# Telling bubbles from particles by the sign of the forward interference

**Conventions.** I treat one lossless, nonmagnetic sphere of diameter $d$ and index $n_p$ in a lossless liquid of index $n_l$. The light is linearly polarised, with vacuum wavelength $\lambda$ and time factor $e^{-i\omega t}$. The detector is a far point on the forward axis. With $k=2\pi n_l/\lambda$ and incident field $E_0$ at the sphere, I write

$$E_s=\frac{e^{ikr}}{kr}\,s\,E_0,\qquad E_r=\frac{e^{ikr}}{kr}\,\rho e^{i\phi}E_0 .$$

Here $E_r$ is the whole field at the detector without the sphere, $\rho>0$, and $\phi$ is held fixed.

## Dimensional analysis

Four groups remain: $x=\pi n_l d/\lambda$, $m=n_p/n_l$, $\rho$ and $\phi$. In the quasi-static limit the induced moment per unit field has the dimension of a volume, apart from the permittivity. The one available length is $d$, so the moment scales as $d^3$. Matching the potential and the normal displacement at the surface gives the contrast factor, and dipole radiation supplies $k^2$:

$$s\simeq q=x^3K,\qquad K=\frac{m^2-1}{m^2+2}.$$

The change in detected intensity, in units of $|E_0|^2/(kr)^2$, is

$$J=|\rho e^{i\phi}+s|^2-\rho^2=2\rho\,\mathrm{Re}(e^{-i\phi}s)+|s|^2 .$$

The first term is the interference signal. To leading order it is $2\rho\cos\phi\,x^3K$: proportional to $d^3K$, with opposite signs for $m>1$ and $m<1$, provided $\cos\phi\ne0$. The scattered intensity $q^2\propto d^6K^2$ has lost the sign.

## Size

**Small $x$.** The Mie series gives $s=\tfrac{i}{2}\sum_n(2n+1)(a_n+b_n)$. Through order $x^5$ its terms are

$$a_1=-\tfrac{2i}{3}x^3K\left[1+\tfrac35x^2\frac{m^2-2}{m^2+2}\right],\quad b_1=-\tfrac{i}{45}x^5(m^2-1),\quad a_2=-\tfrac{i}{15}x^5\frac{m^2-1}{2m^2+3}.$$

Adding them gives $\mathrm{Re}\,s=q(1+Cx^2)$ with

$$C=\frac35\,\frac{m^2-2}{m^2+2}+\frac{m^2+2}{30}+\frac{m^2+2}{6(2m^2+3)} .$$

The imaginary part follows from energy conservation. The optical theorem equates $4\pi\,\mathrm{Im}\,s$ to the dipole pattern integrated over all directions, $8\pi q^2/3$. Hence $\mathrm{Im}\,s=\tfrac23q^2$ to leading order.

**Large $x$, with $|m-1|\ll1$.** Straight rays acquire a central phase lag $\Delta=2x(m-1)$. Summing them over the disc gives

$$\mathrm{Re}\,s=x^2\int_0^1t\sin(\Delta t)\,dt=x^2\,\frac{\sin\Delta-\Delta\cos\Delta}{\Delta^2}.$$

For small $\Delta$ this is $\tfrac23x^3(m-1)(1-\Delta^2/10)$, which joins the weak-contrast Rayleigh result. At $\phi=0$ and $\rho\gg|s|$, the sign first reverses at $|\Delta|=$ 4.49 rad.

## Contrast

- Near index matching: $K=\tfrac23(m-1)-\tfrac19(m-1)^2+\dots$
- Low index: $K=-\tfrac12+\tfrac34m^2+\dots$
- High index: $K=1-3/m^2+\dots$, at fixed small $mx$. Here $C\to m^2/30$, so the size correction is governed by $(mx)^2$.

The line $\tfrac23(m-1)$ meets the two plateaus at $m=1/4$ and $m=5/2$. I take these as the contrast crossovers.

## Reference strength and phase

Keeping the leading part of each term,

$$J\simeq2\rho q\cos\phi+q^2\left(1+\tfrac43\rho\sin\phi\right).$$

**Strength.** At $\phi=0$ a strong reference leaves the signed term, and a weak one leaves $q^2$. A bubble's signal reverses at $|q|=2\rho$, or

$$x_*=\left(\frac{2\rho}{|K|}\right)^{1/3},\qquad x_c\simeq x_*\left(1-\tfrac13Cx_*^2\right),$$

where $x_c$ includes the first size correction.

**Phase.** For $\rho\gg1$ the signed and unsigned terms are equal at $|\cot\phi|=\tfrac23|q|$. Closer to quadrature, the sign of $J$ no longer separates the two species.

A Gaussian beam focused on the sphere, with no added reference, sits exactly there. Its far axial field has $\phi=-\pi/2$ and $\rho=k^2w_0^2/2$, where $w_0$ is the waist radius. Then $J\simeq q^2(1-\tfrac43\rho)$. Since the paraxial premise $kw_0\gg1$ makes $\rho>3/4$, bubbles and solid particles both dim the axis. A reference arm that shifts $\phi$ restores the sign.

## Numbers for the model liquid

I represent isopropyl alcohol, nitrogen and alumina by assumed indices 1.38, 1.00 and 1.75, with alumina taken as isotropic. I set $\lambda=$ 500 nm and assume $\rho=$ 0.02 and $\phi=0$. Then $K=$ −0.188 for the bubble and 0.169 for the solid.

The table uses the Mie terms $n=1,2$. $I_r$ is the reference intensity and $I_s$ the scattered intensity.

| $d$ (nm) | bubble $\Delta I/I_r$ | bubble $I_s/I_r$ | solid $\Delta I/I_r$ | solid $I_s/I_r$ |
|---|---|---|---|---|
| 20 | −0.095 | 0.0024 | 0.090 | 0.0019 |
| 50 | −0.94 | 0.56 | 1.9 | 0.50 |
| 80 | 2.8 | 8.7 | 15 | 8.9 |

The largest bubble has crossed over and now brightens the detector, as the solid does. The leading estimate puts this reversal at 68.8 nm, and the size correction moves it to 70.2 nm. The two-term Mie sum gives 70.0 nm.

The plot below shows $\Delta I/I_r$ from the two-term Mie sum against diameter for both species, with $\lambda=$ 500 nm, $\rho=$ 0.02 and $\phi=0$ held fixed. The solid brightens the detector throughout, while the bubble's signal dips below zero, turns back and changes sign at the marked diameter. Beyond it, both signals are positive.

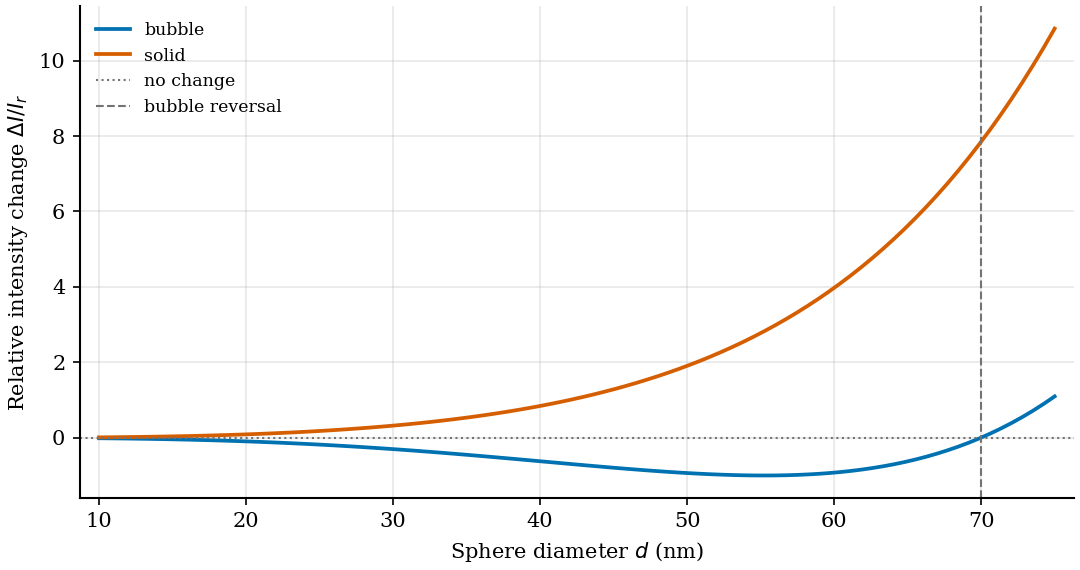

With a strong reference instead, the phase crossover for the 50 nm bubble lies 0.0102 rad from quadrature. In this model, sign discrimination therefore needs both a sufficient reference amplitude and a phase outside that interval.